\section*{Depletion shell around a silver nanoparticle in silicon}

\subsection*{Problem}

A spherical silver catalyst particle of diameter 10 nm is embedded in n-type silicon with donor density 10¹⁵ cm$^{-3}$ at 300 K. The band bending at the contact is an assumed model parameter, $V=0.5\ \mathrm{V}$. The static dielectric constant of silicon is $\varepsilon_r=11.7$ (compiled value, Ioffe Institute, 300 K).

\begin{enumerate}
\item[(a)] Derive the relation between $V$ and the radius $R_d$ of the depletion edge, measured from the particle centre, and calculate $R_d$.
\item[(b)] Find the limiting formula for a particle much smaller than $R_d$, and its deviation from the result of (a).
\item[(c)] Compare the shell thickness and the field at the contact with those of a planar contact that has the same $V$ and doping.
\item[(d)] Find how much of the band bending falls within one particle radius of the metal surface.
\item[(e)] Find the charge on the particle, in elementary charges.
\end{enumerate}

\textbf{Model and conventions.} The particle has radius $a=5\ \mathrm{nm}$, is an equipotential, and is surrounded by silicon on all sides. For $a<r<R_d$ all donors are ionised and free carriers are absent, so the charge density is $+qN$, smeared uniformly, with $q>0$ the elementary charge. For $r>R_d$ the silicon is neutral and free of field. No charge sits between the metal surface and the silicon. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$. The band bending is the positive potential difference $V=\phi(R_d)-\phi(a)$. Intermediate values are carried unrounded.

\subsection*{Solution}

\subsubsection*{Step 1: the field in the shell}

\textit{Pause and predict.} The field vanishes at $R_d$. Which charge fixes the field at a smaller radius $r$, and which way does the field point?

The particle and its shell are neutral together, because no flux leaves the sphere of radius $R_d$. The charge inside radius $r$ is therefore minus the donor charge between $r$ and $R_d$. Gauss's law gives
\begin{equation}
4\pi r^2\varepsilon E_r=-\frac{4\pi}{3}\,qN\left(R_d^3-r^3\right),
\qquad
E_r=-\frac{qN}{3\varepsilon}\left(\frac{R_d^3}{r^2}-r\right).
\label{eq:field}
\end{equation}
The field points inward, towards the negatively charged metal.

\subsubsection*{Step 2: from field to band bending}

\textit{Pause and predict.} Which of the two terms in the bracket will dominate the integral when $a$ is small?

Since $E_r=-d\phi/dr$, integration from the metal to the depletion edge gives
\begin{equation}
V=\frac{qN}{3\varepsilon}\int_a^{R_d}\left(\frac{R_d^3}{r^2}-r\right)dr
=\frac{qN}{3\varepsilon}\left[\frac{R_d^3}{a}-R_d^2-\frac{R_d^2-a^2}{2}\right].
\end{equation}
Collecting terms,
\begin{equation}
V=\frac{qN}{6\varepsilon}\left(\frac{2R_d^3}{a}-3R_d^2+a^2\right).
\label{eq:main}
\end{equation}
The term in $1/r^2$ produces $R_d^3/a$, which grows without bound as $a$ shrinks at fixed $R_d$. It is the one that dominates.

\subsubsection*{Step 3: a dimensionless cubic}

Define $x=R_d/a$ and the length
\begin{equation}
W=\sqrt{\frac{2\varepsilon V}{qN}}.
\label{eq:W}
\end{equation}
Equation (\ref{eq:main}) then becomes
\begin{equation}
2x^3-3x^2+1=(x-1)^2(2x+1)=\beta,
\qquad \beta=\frac{3W^2}{a^2}.
\label{eq:cubic}
\end{equation}

\textit{Pause and predict.} A cubic can have three real roots. How many of them lie at $x>1$?

The derivative of the left side is $6x(x-1)$, which is positive for $x>1$. The left side rises from zero at $x=1$ without bound, so each $\beta>0$ has one root there. To find it, put $x=\frac12+y$. The quadratic term drops out:
\begin{equation}
4y^3-3y=2\beta-1.
\end{equation}
For $\beta\ge 1$ set $y=\cosh t$ and use $4\cosh^3t-3\cosh t=\cosh 3t$. The result is
\begin{equation}
R_d=a\left[\frac12+\cosh\left(\frac13\,\mathrm{arcosh}(2\beta-1)\right)\right].
\label{eq:closed}
\end{equation}

\subsubsection*{Step 4: numbers for part (a)}

Micrometres keep the numbers simple. The donor density is $N=1000\ \mathrm{\mu m^{-3}}$, and the permittivity divided by the elementary charge is $\varepsilon/q=646.6\ \mathrm{V^{-1}\,\mu m^{-1}}$. Hence
\begin{equation}
W=\sqrt{\frac{2\,(646.6\ \mathrm{V^{-1}\,\mu m^{-1}})(0.5\ \mathrm{V})}{1000\ \mathrm{\mu m^{-3}}}}
=0.804\ \mathrm{\mu m}=804\ \mathrm{nm}.
\end{equation}
The parameter of the cubic is
\begin{equation}
\beta=3\left(\frac{804\ \mathrm{nm}}{5\ \mathrm{nm}}\right)^2,
\end{equation}
which equals 7.76 × 10⁴. This exceeds 1, so equation (\ref{eq:closed}) applies and gives $x=34.36$. Therefore
\begin{equation}
R_d=(34.36)(5\ \mathrm{nm})=171.8\ \mathrm{nm}.
\end{equation}
The shell thickness is $R_d-a=166.8\ \mathrm{nm}$.

\subsubsection*{Step 5: the small-particle limit, part (b)}

\textit{Pause and predict.} At fixed $V$ and $N$, does the depletion radius stay finite as the particle shrinks to a point?

As $a\to0$, $\beta$ grows without bound, and so does $x$. The term $2x^3$ then dominates equation (\ref{eq:cubic}), so $x^3\to\beta/2$ in the sense that their ratio tends to 1. The limiting radius is
\begin{equation}
R_0=\left(\frac{3\varepsilon Va}{qN}\right)^{1/3}
=\left(\frac{3W^2a}{2}\right)^{1/3}.
\label{eq:limit}
\end{equation}
It goes to zero with $a$, but as the cube root: an eightfold smaller particle has half the limiting radius. Here
\begin{equation}
R_0=\left[\frac32\,(804\ \mathrm{nm})^2(5\ \mathrm{nm})\right]^{1/3}
=169.3\ \mathrm{nm}.
\end{equation}
This lies below $R_d$ by 1.5 percent. The sign follows from the cubic, because $2x^3-3x^2+1<2x^3$ for $x>1$.

\textit{Pause and predict.} What length must be added to $R_0$ to remove most of this difference?

Divide the cubic by $2x^3$ and take the cube root:
\begin{equation}
\frac{R_0}{R_d}=\left(1-\frac{3}{2x}+\frac{1}{2x^3}\right)^{1/3}
=1-\frac{1}{2x}+O(x^{-2}).
\end{equation}
Multiplication by $R_d=ax$ gives $R_d=R_0+a/2+O(a/x)$. Half a particle radius is the leading correction. It yields $R_0+a/2=171.8\ \mathrm{nm}$, against $171.8\ \mathrm{nm}$ from the cubic.

\subsubsection*{Step 6: comparison with a plane, part (c)}

For a planar contact with depletion width $w$, the field magnitude at depth $z$ is $qN(w-z)/\varepsilon$. Its integral over the layer is $V=qNw^2/(2\varepsilon)$, so $w=W$: the length in equation (\ref{eq:W}) is the planar depletion width.

\textit{Pause and predict.} At equal $V$ and $N$, is the spherical shell thicker or thinner than the planar layer?

Multiplying equation (\ref{eq:cubic}) by $a^2$ gives
\begin{equation}
(R_d-a)^2\left(1+\frac{2R_d}{a}\right)=3W^2.
\end{equation}
The second factor is larger than 3 because $R_d>a$, so the shell is thinner than $W$ for every finite $a$. As $a\to\infty$ the factor tends to 3 and the thickness tends to $W$. In this problem the ratio is
\begin{equation}
\frac{R_d-a}{W}=\frac{166.8\ \mathrm{nm}}{804\ \mathrm{nm}}=0.207.
\end{equation}

The shell thickness $R_d-a$ follows the limiting radius $R_0$ for small particles and bends towards the planar width $W$ for large ones, staying below both. It is plotted against the particle diameter on logarithmic axes, with $V=0.5\ \mathrm{V}$, $N=10^{15}\ \mathrm{cm^{-3}}$ and $\varepsilon_r=11.7$ held fixed. The vertical line marks the particle of this problem, with a diameter of 10 nm.

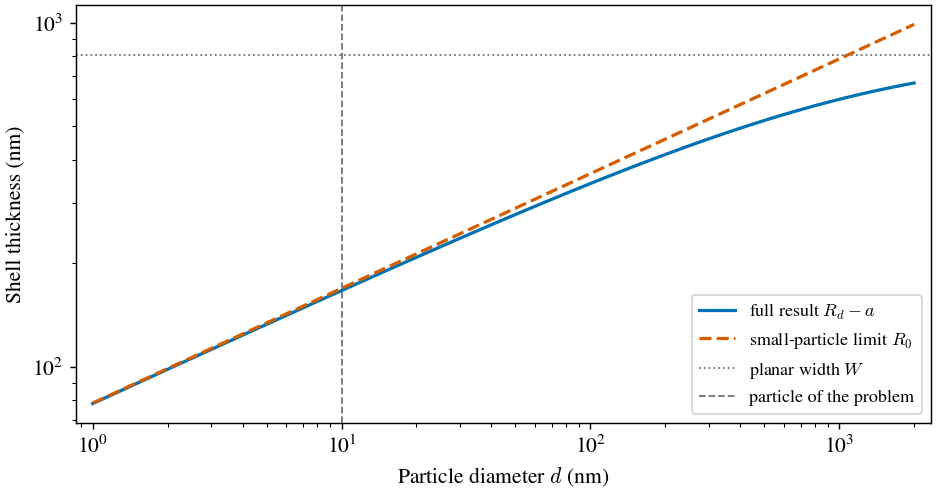

A thinner layer supports the same potential difference, so its average field is higher. At the metal surface, equation (\ref{eq:field}) gives the magnitude
\begin{equation}
E_a=\frac{qN}{3\varepsilon}\,\frac{R_d^3-a^3}{a^2}
=105\ \mathrm{V\,\mu m^{-1}}.
\label{eq:surface}
\end{equation}
The planar contact has
\begin{equation}
E_{\mathrm{plane}}=\frac{qNW}{\varepsilon}=\frac{2V}{W}
=1.24\ \mathrm{V\,\mu m^{-1}}.
\end{equation}
The field at the particle is larger by a factor of 84.1.

\subsubsection*{Step 7: where the potential falls, part (d)}

\textit{Pause and predict.} Moving from $r=a$ to $r=2a$ crosses a small part of the shell. What share of $V$ is lost on the way?

The bending that remains between $r$ and $R_d$ follows from the integral of Step 2 with its lower limit replaced by $r$:
\begin{equation}
\psi(r)=\frac{qN}{6\varepsilon}\left(\frac{2R_d^3}{r}-3R_d^2+r^2\right).
\end{equation}
At $r=2a$ this gives $\psi=0.239\ \mathrm{V}$. The drop within one particle radius of the surface is
\begin{equation}
V-\psi(2a)=0.261\ \mathrm{V},
\end{equation}
or 52.3 percent of $V$. For $x\to\infty$ the terms in $R_d^3$ dominate both $\psi(2a)$ and $V$, and the share tends to one half.

\subsubsection*{Step 8: the charge on the particle, part (e)}

\textit{Pause and predict.} In the small-particle limit, will the charge on the metal depend on the doping?

By neutrality, the negative charge on the particle equals the donor charge of the shell in magnitude. Their common number of elementary charges is
\begin{equation}
n=\frac{4\pi}{3}N\left(R_d^3-a^3\right)=21.2.
\end{equation}
For $a\ll R_d$, insertion of equation (\ref{eq:limit}) gives
\begin{equation}
n\to\frac{4\pi\varepsilon aV}{q}=20.3.
\end{equation}
The doping has cancelled. The limiting charge is that of a metal sphere with capacitance $4\pi\varepsilon a$ at potential difference $V$; the doping sets how far the compensating charge extends.

The values of $n$ and $R_d$ belong to the smeared donor charge of the model. If donors are placed independently at mean density $N$, their number in a fixed volume equal to that of this shell follows a Poisson distribution with standard deviation $\sqrt n=4.6$. 

\subsection*{Results}

For the assumed band bending of $0.5\ \mathrm{V}$:
\begin{itemize}
\item[(a)] The depletion edge lies at $R_d=171.8\ \mathrm{nm}$ from the particle centre.
\item[(b)] The small-particle formula gives $R_0=169.3\ \mathrm{nm}$.
\item[(c)] The shell thickness is 0.207 of the planar width, and the contact field is 84.1 times the planar one.
\item[(d)] Within one particle radius of the metal, $0.261\ \mathrm{V}$ of the bending is dropped.
\item[(e)] In the model, the particle carries a negative charge of 21.2 elementary charges.
\end{itemize}